# How do I get the small-$q$ local-field factor of a two-valley inversion layer from capacitance data?

I model a Si(100) inversion layer as an electron sheet of zero thickness at zero temperature. It has two spins and two valleys, so the degeneracy is $g=4$. I assume an isotropic band mass $m$ of 0.2 $m_e$ and a relative permittivity $K_{\rm ox}$ = 4 for the gate oxide. For silicon I use $K_{\rm Si}$ = 11.7 (compiled room-temperature value, Ioffe Institute) and take it to hold at zero temperature.

The data are gate capacitances per area $C$ at six electron densities $n$, written as electrical thicknesses $t=K_{\rm ox}\epsilon_0/C$. They are made up for the exercise and rounded as readings would be.

| $n$ (cm⁻²) | $t$ (nm) |
|---|---|
| 1.0 × 10¹¹ | 99.49 |
| 2.0 × 10¹¹ | 99.84 |
| 3.0 × 10¹¹ | 100.01 |
| 5.0 × 10¹¹ | 100.17 |
| 1.0 × 10¹² | 100.29 |
| 2.0 × 10¹² | 100.40 |

Each reading has an independent Gaussian error of standard deviation $\sigma$ = 0.01 nm. In addition, the overall scales of $t$ and of $n$ each have an independent standard uncertainty of 1 percent. I know neither the oxide thickness $t_{\rm ox}$ nor the correlation energy.

1. Why does a measurement on the uniform gas fix the static local-field factor $G_+(q)$ at small $q$?
2. For one valley I find the exchange value $G_+\to Q/\pi$, with $Q=q/k_F$. Does it carry over to two valleys?
3. What do these readings give for $t_{\rm ox}$ and $G_+$, and with what errors?

## Answer

The capacitance measures the density derivative of the chemical potential, and the compressibility sum rule turns that derivative into the initial slope of $G_+$. With two valleys the exchange part is $Q/2\pi$. Your readings then fix the correlation part and the oxide thickness together, once a form is chosen for the density dependence of the correlation energy.

### Premises and conventions

I take the sheet to be a uniform fluid with all $g$ branches equally filled, and the interaction to conserve spin and valley. The electrons lie at the boundary of two dielectric half-spaces and interact through

$$v(q)=\frac{2\pi e_*^2}{q},\qquad e_*^2=\frac{e^2}{4\pi\epsilon_0\bar K},\qquad \bar K=\frac{K_{\rm Si}+K_{\rm ox}}{2}.$$

In this model the gate enters through the plate-capacitor energy of the mean charge and leaves $v(q)$ unchanged, and the depletion charge is fixed. The Fermi wave number, density of states, effective Bohr radius and density parameter are

$$k_F=\sqrt{\frac{4\pi n}{g}},\qquad N_0=\frac{gm}{2\pi\hbar^2},\qquad a_*=\frac{\hbar^2}{me_*^2},\qquad r_s=\frac{1}{a_*\sqrt{\pi n}}.$$

The Thomas–Fermi wave number is $q_{TF}=2\pi e_*^2N_0=g/a_*$. Your parameters give $a_*$ = 2.08 nm and $q_{TF}$ = 1.93 nm⁻¹.

Let $\varepsilon(n)$ be the energy per electron without the Hartree term. It is the free kinetic energy plus $\varepsilon_{xc}=\varepsilon_x+\varepsilon_c$, the exchange and correlation parts. The chemical potential is $\mu=d(n\varepsilon)/dn$, the compressibility $\kappa$ is defined by $1/\kappa=n^2\,d\mu/dn$, and $\kappa_0$ is its free-gas value.

### 1. The sum rule

A weak static potential energy $V\cos(\mathbf q\cdot\mathbf r)$ induces a density change $A\cos(\mathbf q\cdot\mathbf r)$. To second order, the energy per area changes by

$$\Delta E=\frac{A^2}{4}\left[-\frac{1}{\chi_0(q)}+v(q)+f_{xc}(q)\right]+\frac{VA}{2}.\tag{1}$$

The first term in the bracket is the kinetic energy of noninteracting electrons, with $\chi_0<0$ their static response function. The second is the Hartree energy, and the third is the exchange-correlation energy, which defines $f_{xc}$. Minimising over $A$ gives the density response $\chi=A/V=\chi_0/[1-(v+f_{xc})\chi_0]$. The factor $G_+$, symmetric in spin and valley, is defined by

$$\chi=\frac{\chi_0}{1-v\,(1-G_+)\,\chi_0},$$

so that $f_{xc}=-vG_+$.

The condition for the sum rule is that, with the Hartree term split off, the energy of a slow modulation tends to the spatial average of the uniform-gas energy density. Expand $n\varepsilon_{xc}$ about the mean density. The linear term averages to zero, and $\cos^2$ averages to $1/2$, leaving $(A^2/4)\,d^2(n\varepsilon_{xc})/dn^2$. Comparison with (1) gives

$$\lim_{q\to0}\,[-v(q)\,G_+(q)]=\frac{d^2(n\varepsilon_{xc})}{dn^2}.\tag{2}$$

The free gas has $d\mu/dn=1/N_0$, so

$$\frac{\kappa_0}{\kappa}=N_0\frac{d\mu}{dn}=1+N_0\frac{d^2(n\varepsilon_{xc})}{dn^2}.$$

Equation (2) therefore reads $G_+\to(1-\kappa_0/\kappa)/(vN_0)$. In the sheet $vN_0=q_{TF}/q$, and

$$G_+\to\left(1-\frac{\kappa_0}{\kappa}\right)\frac{q}{q_{TF}}\equiv\gamma\,Q.\tag{3}$$

The slope $\gamma$ is the quantity to be inferred.

The same argument holds in three dimensions, with $v=4\pi e_*^2/q^2$, with $n$ and $N_0$ taken per volume, and with $q_{TF}^2=4\pi e_*^2N_0$. For $g=2$ one has $k_F^3=3\pi^2n$ and Dirac's exchange energy $\varepsilon_x=-3e_*^2k_F/4\pi$, so

$$G_+\to\left(1-\frac{\kappa_0}{\kappa}\right)\frac{q^2}{q_{TF}^2}=\left[\frac14-\frac{k_F^2}{4\pi e_*^2}\frac{d\mu_c}{dn}\right]Q^2,$$

where $\mu_c=d(n\varepsilon_c)/dn$. The power of $q$ is thus set by the Coulomb kernel.

### 2. Exchange with two valleys

Exchange acts within each branch, so in the sheet

$$n\varepsilon_x=-\frac g2\int_{k,k'<k_F}\frac{d^2k\,d^2k'}{(2\pi)^4}\,v(|\mathbf k-\mathbf k'|).$$

At fixed $|\mathbf k-\mathbf k'|=2k_Fx$, the remaining integral is the overlap area of two Fermi discs, $2k_F^2(\arccos x-x\sqrt{1-x^2})$. Hence

$$n\varepsilon_x=-\frac{g\,e_*^2k_F^3}{2\pi^2}\int_0^1\left(\arccos x-x\sqrt{1-x^2}\right)dx=-\frac{g\,e_*^2k_F^3}{3\pi^2}.$$

This is proportional to $n^{3/2}$, and its second derivative is $-4e_*^2/(gk_F)$. Equation (2) then gives

$$\gamma=\frac{2}{\pi g}-\frac{k_F}{2\pi e_*^2}\frac{d\mu_c}{dn}.\tag{4}$$

Your $Q/\pi$ is the case $g=2$. For $g=4$ the exchange value is $Q/2\pi$, with $Q$ measured in the $k_F$ of the two-valley gas.

### 3. From capacitance to slope

The gate voltage $V_g$ supplies the potential drop across the oxide and the chemical potential:

$$eV_g=\frac{e^2n\,t_{\rm ox}}{K_{\rm ox}\epsilon_0}+\mu+\text{const}.$$

With $C=e\,dn/dV_g$ this becomes

$$t=t_{\rm ox}+\ell\,\frac{\kappa_0}{\kappa},\qquad \ell=\frac{K_{\rm ox}\epsilon_0}{e^2N_0}=\frac{1}{w\,q_{TF}},\qquad w=\frac{2\bar K}{K_{\rm ox}}.\tag{5}$$

Here $\ell$ = 0.132 nm. Noninteracting electrons would give the constant reading $t_0=t_{\rm ox}+\ell$. Eliminating $\kappa_0/\kappa$ between (3) and (5) gives

$$\gamma=w\,k_F\,(t_0-t).\tag{6}$$

Six readings cannot fix six slopes and $t_0$ as well, so a further premise is needed. Over the range of the data I assume

$$\varepsilon_c=-\lambda\,\frac{e_*^2}{2a_*}\,r_s^{-p},$$

with an unknown strength $\lambda$ and an assumed exponent $p$ = 0.5. Since $\varepsilon_c\propto n^{p/2}$, its contribution is $d\mu_c/dn=p(p+2)\,\varepsilon_c/4n$. For $g=4$ we have $k_F=1/(r_sa_*)$, and (4) becomes

$$\gamma=\frac{1}{2\pi}+\frac{p(p+2)}{16}\,\lambda\,r_s^{1-p}.\tag{7}$$

At $p=1/2$ the correlation term is $(5/64)\lambda\sqrt{r_s}$.

### 4. The fit

Combining (6) and (7) at each density gives a straight line:

$$y_i\equiv t_i+X_i=t_0-\lambda u_i,\qquad X_i=\frac{1}{2\pi wk_{F,i}},\qquad u_i=\frac{p(p+2)\,r_{s,i}^{1-p}}{16\,wk_{F,i}}.$$

The lengths $X_i$ and $u_i$ follow from the densities and the assumed parameters. Let a bar denote the mean over the six points, and put $S=\sum_i(u_i-\bar u)^2$. Minimising the misfit $\mathcal R=\sum_i(y_i-t_0+\lambda u_i)^2/\sigma^2$ gives

$$\lambda=-\frac1S\sum_i(u_i-\bar u)\,y_i,\qquad t_0=\bar y+\lambda\bar u.\tag{8}$$

Your data have $\bar u$ = 0.454 nm, $S$ = 0.583 nm² and $\bar y$ = 100.428 nm. The solution is $\lambda$ = 0.375 and $t_0$ = 100.598 nm, so $t_{\rm ox}$ = 100.466 nm.

If the model holds, the minimum of $\mathcal R$ follows a chi-square distribution with four degrees of freedom, which has mean 4 and standard deviation $\sqrt8$. The fit gives $\mathcal R$ = 5.1, within one standard deviation of that mean. Exchange alone, with $\lambda=0$ and $t_0$ refitted, gives $\mathcal R$ = 820 and is rejected.

Compared with the six readings of $t$ against $n$, the fit with $p=1/2$ and $\lambda$ = 0.375 follows the whole rise, while exchange alone, with its best $t_0$ = 100.428 nm, rises too slowly. The exchange curve lies 0.21 nm above the reading at the lowest density and 0.13 nm below it at the highest, against a reading error of 0.01 nm. All readings lie below the horizontal line at the fitted $t_{\rm ox}$, which by (5) means a negative compressibility.

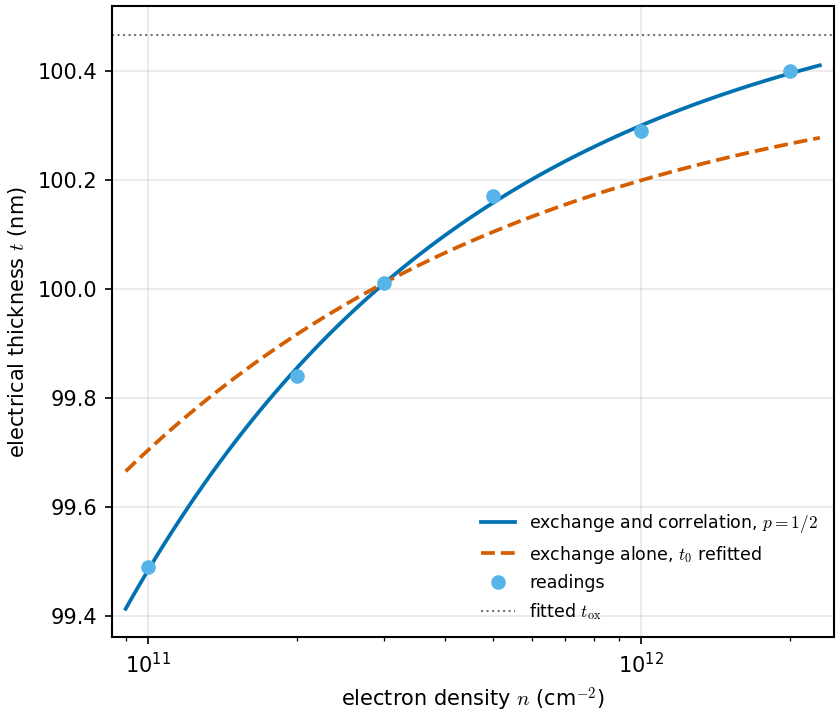

### 5. How the errors carry through

**Independent errors.** Equation (8) is linear in the readings, so errors $\delta t_i$ produce

$$\delta\lambda=-\frac1S\sum_i(u_i-\bar u)\,\delta t_i,\qquad \delta t_0=\overline{\delta t}+\bar u\,\delta\lambda.\tag{9}$$

Because $\sum_i(u_i-\bar u)=0$, the mean error $\overline{\delta t}$ is uncorrelated with $\delta\lambda$. Squaring and averaging gives

$$\sigma_\lambda^2=\frac{\sigma^2}{S},\qquad \sigma_{t_0}^2=\sigma^2\left(\frac16+\frac{\bar u^2}{S}\right),\qquad \operatorname{cov}(t_0,\lambda)=\frac{\bar u\,\sigma^2}{S}.$$

The correlation coefficient is 0.82. It is positive because a thicker oxide raises the readings while stronger correlation lowers them.

**A common offset.** If every reading is shifted by the same amount, (9) moves $t_0$ by that amount and leaves $\lambda$ unchanged. A constant series capacitance therefore biases $t_{\rm ox}$ and leaves $\gamma$ unchanged.

**The scale of $t$.** Define $b=\sum_i(u_i-\bar u)X_i/S$, which here equals 0.596. By (8), $\sum_i(u_i-\bar u)t_i/S=-(\lambda+b)$. Putting $\delta t_i=\eta t_i$ in (9) then gives

$$\delta\lambda=\eta\,(\lambda+b),\qquad \delta t_0=\eta\,[\,\bar t+(\lambda+b)\,\bar u\,].$$

**The scale of $n$.** For $p=1/2$ we have $X\propto n^{-1/2}$ and $u\propto n^{-3/4}$. Replacing $n$ by $(1+\eta)n$ in (8) gives, to first order,

$$\delta\lambda=\eta\left(\frac{3\lambda}{4}+\frac b2\right),\qquad \delta t_0=\frac\eta2\,(b\,\bar u-\bar X).$$

The three sources you specify are independent and add in quadrature:

| Source | Error in $\lambda$ | Error in $t_0$ (nm) |
|---|---|---|
| Independent errors | 0.0131 | 0.0072 |
| Scale of $t$ | 0.0097 | 1.0 |
| Scale of $n$ | 0.0058 | 6.2 × 10⁻⁴ |
| Total | 0.0173 | 1.0 |

The scale error in $t_0$ exceeds the whole spread of the readings. The same error changes $\lambda$ by 2.6 percent, because $\lambda$ depends on differences between readings.

**The assumed mass.** The lengths $X_i$ do not contain $m$, and $u_i\propto m^{1/2}$. A different mass rescales $\lambda$ as $m^{-1/2}$ and leaves $\lambda u_i$, $t_0$ and $\gamma$ unchanged. It shifts $t_{\rm ox}$ through $\ell\propto1/m$.

### 6. Result and its dependence on the exponent

For the model with $p=1/2$ and the assumed $m$ and $K_{\rm ox}$, the inferred parameters are $\lambda$ = 0.375 ± 0.017 and $t_{\rm ox}$ = 100.5 ± 1.0 nm. The small-$q$ limit is

$$G_+\to\left(\frac{1}{2\pi}+B\sqrt{r_s}\right)Q,$$

with $B=5\lambda/64$ = 0.0293 ± 0.0014, for $r_s$ between 1.9 and 8.6. The errors of the six slopes below all come from $\lambda$ and are fully correlated. The last column repeats the fit with a second assumed exponent, $p$ = 0.75.

| $r_s$ | Fitted $t$ (nm) | $\kappa_0/\kappa$ | $\gamma$ for $p=1/2$ | $\gamma$ for $p=3/4$ |
|---|---|---|---|---|
| 8.59 | 99.484 | -7.42 | 0.245 ± 0.004 | 0.250 |
| 6.07 | 99.854 | -4.62 | 0.231 ± 0.003 | 0.243 |
| 4.96 | 100.009 | -3.45 | 0.224 ± 0.003 | 0.238 |
| 3.84 | 100.158 | -2.33 | 0.217 ± 0.003 | 0.234 |
| 2.72 | 100.300 | -1.25 | 0.207 ± 0.002 | 0.227 |
| 1.92 | 100.395 | -0.53 | 0.200 ± 0.002 | 0.222 |

The fitted compressibility is negative at all six densities, which by (5) means that $t<t_{\rm ox}$ there.

The fit with $p=3/4$ has $\mathcal R$ = 5.4, and its fitted readings differ from those for $p=1/2$ by less than $\sigma$ at every density. These data therefore do not distinguish the two exponents. The second fit puts $t_0$ higher by 0.031 nm, and (6) multiplies such a shift by $wk_F$, which grows with density. At the highest density the two slopes differ by 0.022, or 12 times the quoted error, so that error is conditional on $p$.

An independent determination of $t_0$, on the same scale as the readings and with standard deviation $\sigma_0$, removes the need for a correlation model. Equation (6) then gives each slope directly, with a random error $wk_F\sqrt{\sigma^2+\sigma_0^2}$. For $\sigma_0=\sigma$ this is 0.0031 at the lowest density and 0.014 at the highest.